# Symmetry indicator of a p2 layer in class A

## Problem

A model semiconductor layer has the layer group $p2$ (full symbol $p112$), generated by translations $\mathbf a_1,\mathbf a_2$ and a twofold rotation $C_2$ about the normal $z$, with $\mathbf a_1\times\mathbf a_2$ along $+z$. The electrons are independent and spinless, so $C_2^2=1$. Class A means that charge is conserved and that no time-reversal, particle–hole or chiral symmetry is imposed. Momenta are written as $k_j=\mathbf k\cdot\mathbf a_j$, and Bloch sums over lattice vectors $\mathbf T$ carry the phase $e^{i\mathbf k\cdot\mathbf T}$.

Each cell holds one even and one odd orbital at its origin. In this basis $C_2$ acts as the Pauli matrix $\sigma_z$, and $H(\mathbf k)=\mathbf g\cdot\boldsymbol\sigma$ with

$$g_x=\lambda\sin k_1,\qquad g_y=\lambda\sin k_2,$$

$$g_z=\Delta-2t_1\cos k_1-2t_2\cos k_2-2t_3\cos(k_1+k_2),$$

so that $\sigma_zH(\mathbf k)\sigma_z=H(-\mathbf k)$. The assumed parameters of the model are $\lambda$ = 100 meV, $t_1$ = 30 meV, $t_2$ = 20 meV and $t_3$ = 60 meV. Three values are assumed for $\Delta$: 300 meV (case I), 100 meV (case II) and −40 meV (case III). The layer is infinite, free of disorder and at zero temperature, with the Fermi level at zero energy.

1. Construct the lattice $\{\mathrm{BS}\}$ of compatible symmetry data and the lattice $\{\mathrm{AI}\}$ generated by atomic insulators.
2. Find the indicator group $\{\mathrm{BS}\}/\{\mathrm{AI}\}$ and a formula for the indicator.
3. Evaluate the indicator in the three cases, and find the ranges of $\Delta$ in which it is nonzero.
4. Find the Chern numbers and Hall conductances, and decide which cases are atomic insulators.

## Solution

### 1. The two lattices

The rotation sends $\mathbf k$ to $-\mathbf k$. Modulo reciprocal lattice vectors it fixes four momenta $K=(K_1,K_2)$:

$$\Gamma=(0,0),\quad X=(\pi,0),\quad Y=(0,\pi),\quad M=(\pi,\pi).$$

Let $n_K$ count the filled odd states at $K$. At all other momenta the little group consists of translations, so the compatibility relations reduce to one statement: the number $N$ of filled bands is the same throughout the zone. The number of even states at $K$ is then $N-n_K$, and the symmetry data form the vector

$$\mathbf b=(N,n_\Gamma,n_X,n_Y,n_M)^{\mathsf T}.$$

Stacking bands adds these vectors. Admitting formal differences gives $\{\mathrm{BS}\}=\mathbb Z^5$.

In an atomic insulator the filled bands are spanned by exponentially localized orthonormal orbitals that the group maps onto one another up to phases. The rotation axes lie at $\mathbf r_s=(s_1\mathbf a_1+s_2\mathbf a_2)/2$ with $s_j=0,1$. Let $|\mathbf T\rangle$ be an orbital centred at $\mathbf T+\mathbf r_s$, with eigenvalue $\xi=\pm1$ under rotation about its own centre. Rotation about the origin gives $C_2|\mathbf T\rangle=\xi\,|{-\mathbf T}-2\mathbf r_s\rangle$. Relabelling the Bloch sum $|\mathbf k\rangle=\sum_{\mathbf T}e^{i\mathbf k\cdot\mathbf T}|\mathbf T\rangle$ then gives

$$C_2|\mathbf k\rangle=\xi\,e^{-i(s_1k_1+s_2k_2)}\,|{-\mathbf k}\rangle .$$

At each $K$ the prefactor is the eigenvalue $\pm1$. Four sites and two signs yield eight elementary band representations (EBRs), with data $\mathbf v_s^\xi$. In the order $\mathbf v_{00}^+,\mathbf v_{00}^-,\mathbf v_{10}^+,\mathbf v_{10}^-,\mathbf v_{01}^+,\mathbf v_{01}^-,\mathbf v_{11}^+,\mathbf v_{11}^-$ they are the columns of the EBR matrix

$$E=\begin{pmatrix}1&1&1&1&1&1&1&1\\0&1&0&1&0&1&0&1\\0&1&1&0&0&1&1&0\\0&1&0&1&1&0&1&0\\0&1&1&0&1&0&0&1\end{pmatrix}.$$

An orbital off the axes has a rotated partner. Since $C_2$ exchanges their Bloch sums, the pair has one even and one odd state at each $K$, and its data equal $\mathbf v_{00}^++\mathbf v_{00}^-$. It adds no generator, so $\{\mathrm{AI}\}=E\,\mathbb Z^8$.

### 2. The quotient from the Smith normal form

By Smith's theorem, the integer matrix $E$ factors as

$$E=LDR,$$

where $L$ and $R$ are square integer matrices of determinant $\pm1$, and $D$ is rectangular and diagonal, with nonnegative integer entries $d_j$, each dividing the next.

Because $R$ maps $\mathbb Z^8$ onto itself, $\{\mathrm{AI}\}=LD\,\mathbb Z^8$. The columns of $L$ are a basis of $\mathbb Z^5$, in which $\mathbf b$ has the integer coordinates $\mathbf c=L^{-1}\mathbf b$. Thus $\mathbf b$ belongs to $\{\mathrm{AI}\}$ if and only if each $c_j$ is a multiple of $d_j$. When all five $d_j$ are nonzero, the two lattices have equal rank, and the residues $c_j \bmod d_j$ label the cosets:

$$\{\mathrm{BS}\}/\{\mathrm{AI}\}\cong\prod_{d_j>1}\mathbb Z_{d_j}.$$

Three column operations, each invertible over the integers, produce the factorization.

1. For $s\ne00$, replace $\mathbf v_s^-$ by $\mathbf v_s^-+\mathbf v_s^+-\mathbf v_{00}^+-\mathbf v_{00}^-=0$.
2. Replace $\mathbf v_{11}^+$ by $\mathbf v_{10}^++\mathbf v_{01}^+-\mathbf v_{00}^+-\mathbf v_{11}^+=(0,0,0,0,2)^{\mathsf T}$.
3. Move the three zero columns to the right.

Together they define $R^{-1}$ and leave $ER^{-1}=LD$, with

$$L=\begin{pmatrix}1&1&1&1&0\\0&1&0&0&0\\0&1&1&0&0\\0&1&0&1&0\\0&1&1&1&1\end{pmatrix},\qquad (d_1,\dots,d_5)=(1,1,1,1,2).$$

Expansion along the first column gives $\det L=1$. Both lattices therefore have rank 5, and

$$\boxed{\{\mathrm{BS}\}/\{\mathrm{AI}\}\cong\mathbb Z_2}.$$

Solving $L\mathbf c=\mathbf b$ gives $c_2=n_\Gamma$, $c_3=n_X-n_\Gamma$, $c_4=n_Y-n_\Gamma$, $c_1=N+n_\Gamma-n_X-n_Y$ and

$$c_5=n_\Gamma-n_X-n_Y+n_M .$$

Signs drop out modulo 2, so the indicator is

$$\boxed{z_2=c_5\bmod 2=(n_\Gamma+n_X+n_Y+n_M)\bmod 2}.$$

The integers $n_K$ stay fixed under continuous deformations that preserve the gap and the symmetry, and added atomic bands contribute an even number to their sum. Bands with $z_2=1$ therefore cannot be deformed in this way into an atomic insulator, even after atomic bands are added.

### 3. The indicator of the model

The energies are $\pm|\mathbf g|$. For $\lambda\ne0$, the components $g_x$ and $g_y$ vanish together at the four momenta $K$ and nowhere else. There $H=(\Delta-\Delta_K)\sigma_z$, with

$$\Delta_K=2t_1\cos K_1+2t_2\cos K_2+2t_3\cos(K_1+K_2).$$

The layer is an insulator with $N=1$ whenever $\Delta$ differs from all four $\Delta_K$. The odd orbital has energy $-g_z$ at $K$, so $n_K=1$ for $g_z=\Delta-\Delta_K>0$ and $n_K=0$ for $g_z<0$.

| $K$ | $\Delta_K$ (meV) | $g_z$, case I (meV) | $g_z$, case II (meV) | $g_z$, case III (meV) |
|---|---|---|---|---|
| $\Gamma$ | 220 | 80 | -120 | -260 |
| $X$ | -140 | 440 | 240 | 100 |
| $Y$ | -100 | 400 | 200 | 60 |
| $M$ | 20 | 280 | 80 | -60 |

The signs of these energies fix the symmetry data.

| Case | $n_\Gamma$ | $n_X$ | $n_Y$ | $n_M$ | $c_5$ | $z_2$ |
|---|---|---|---|---|---|---|
| I | 1 | 1 | 1 | 1 | 0 | 0 |
| II | 0 | 1 | 1 | 1 | -1 | 1 |
| III | 0 | 1 | 1 | 0 | -2 | 0 |

In terms of the EBRs,

$$\mathbf b_{\rm I}=\mathbf v_{00}^-,\qquad \mathbf b_{\rm II}=\tfrac12\left(\mathbf v_{10}^++\mathbf v_{01}^++\mathbf v_{11}^+-\mathbf v_{00}^+\right),\qquad \mathbf b_{\rm III}=\mathbf v_{11}^+ .$$

Since $c_5$ is odd in case II, no integer combination gives $\mathbf b_{\rm II}$, whereas $2\mathbf b_{\rm II}$ lies in $\{\mathrm{AI}\}$.

The indicator equals 1 when an odd number of the thresholds $\Delta_X<\Delta_Y<\Delta_M<\Delta_\Gamma$ lie below $\Delta$. This holds for $\Delta$ between -140 meV and -100 meV, and between 20 meV and 220 meV, end points excluded.

### 4. Chern number and Hall conductance

For the filled state $|u\rangle$, define

$$\mathcal A_j=i\langle u|\partial_ju\rangle,\qquad C=\frac1{2\pi}\int_{\rm BZ}(\partial_1\mathcal A_2-\partial_2\mathcal A_1)\,dk_1\,dk_2,$$

where $\partial_j=\partial/\partial k_j$. With $\theta$ and $\varphi$ the polar and azimuthal angles of $\mathbf g$, choose

$$|u\rangle=\begin{pmatrix}\sin(\theta/2)\\-e^{i\varphi}\cos(\theta/2)\end{pmatrix},\qquad \mathcal A_j=-\cos^2(\theta/2)\,\partial_j\varphi .$$

This state is smooth and periodic except where $\theta=0$, that is, at the momenta with $n_K=1$. At a small displacement $(q_1,q_2)$ from $K$, to first order $(g_x,g_y)=\lambda(q_1\cos K_1,\,q_2\cos K_2)$. On a counterclockwise circle around $K$, the angle $\varphi$ thus advances by $2\pi\cos K_1\cos K_2$.

Remove a small disc around each singular point and apply Stokes' theorem to the rest of the zone. Its boundary circles run clockwise, and $\mathcal A_j\to-\partial_j\varphi$ as they shrink. The two minus signs cancel:

$$C=\sum_K n_K\cos K_1\cos K_2=n_\Gamma-n_X-n_Y+n_M=c_5 .$$

For this model, then, $z_2=C\bmod2$.

Define the sheet Hall conductance by $j_x=\sigma_{xy}\mathcal E_y$, with $j_x$ the sheet current density and $\mathcal E_y$ the electric field. For an insulator of independent electrons at zero temperature, in linear response, the Thouless–Kohmoto–Nightingale–den Nijs formula reads in these conventions

$$\sigma_{xy}=-C\,\frac{e^2}{h},$$

where $e^2/h$ = 3.87 × 10⁻⁵ S. An atomic insulator has $C=0$, because its Bloch sums are smooth and periodic over the whole zone and Stokes' theorem leaves no boundary term.

- **Case I** has $C$ = 0 and no Hall conductance. It is an atomic insulator: since $\Delta>\Delta_\Gamma$, raising $\Delta$ to infinity keeps the gap open and turns the filled state into the odd orbital at the origin.
- **Case II** has $C$ = -1 and $\sigma_{xy}$ = 3.87 × 10⁻⁵ S. It is not an atomic insulator, as $z_2=1$ already establishes from the four rotation eigenvalues.
- **Case III** has $C$ = -2 and $\sigma_{xy}$ = 7.75 × 10⁻⁵ S. It is not an atomic insulator, although its symmetry data equal those of an even orbital at $(\mathbf a_1+\mathbf a_2)/2$. Hence $z_2=0$ does not imply that the bands are atomic.

The Chern number $C$ and the indicator $z_2$ are plotted against $\Delta$ for $t_1$ = 30 meV, $t_2$ = 20 meV and $t_3$ = 60 meV, with the three cases marked. Both change by one unit each time the gap closes, which happens at $X$, $Y$, $M$ and $\Gamma$ in turn as $\Delta$ rises. The indicator detects the two ranges with $C=-1$, but between $\Delta_Y$ = -100 meV and $\Delta_M$ = 20 meV, where $C=-2$, it vanishes just as it does for an atomic insulator.

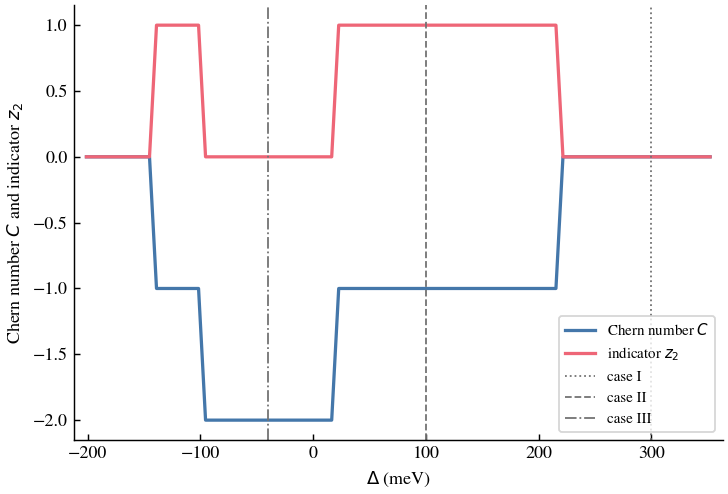

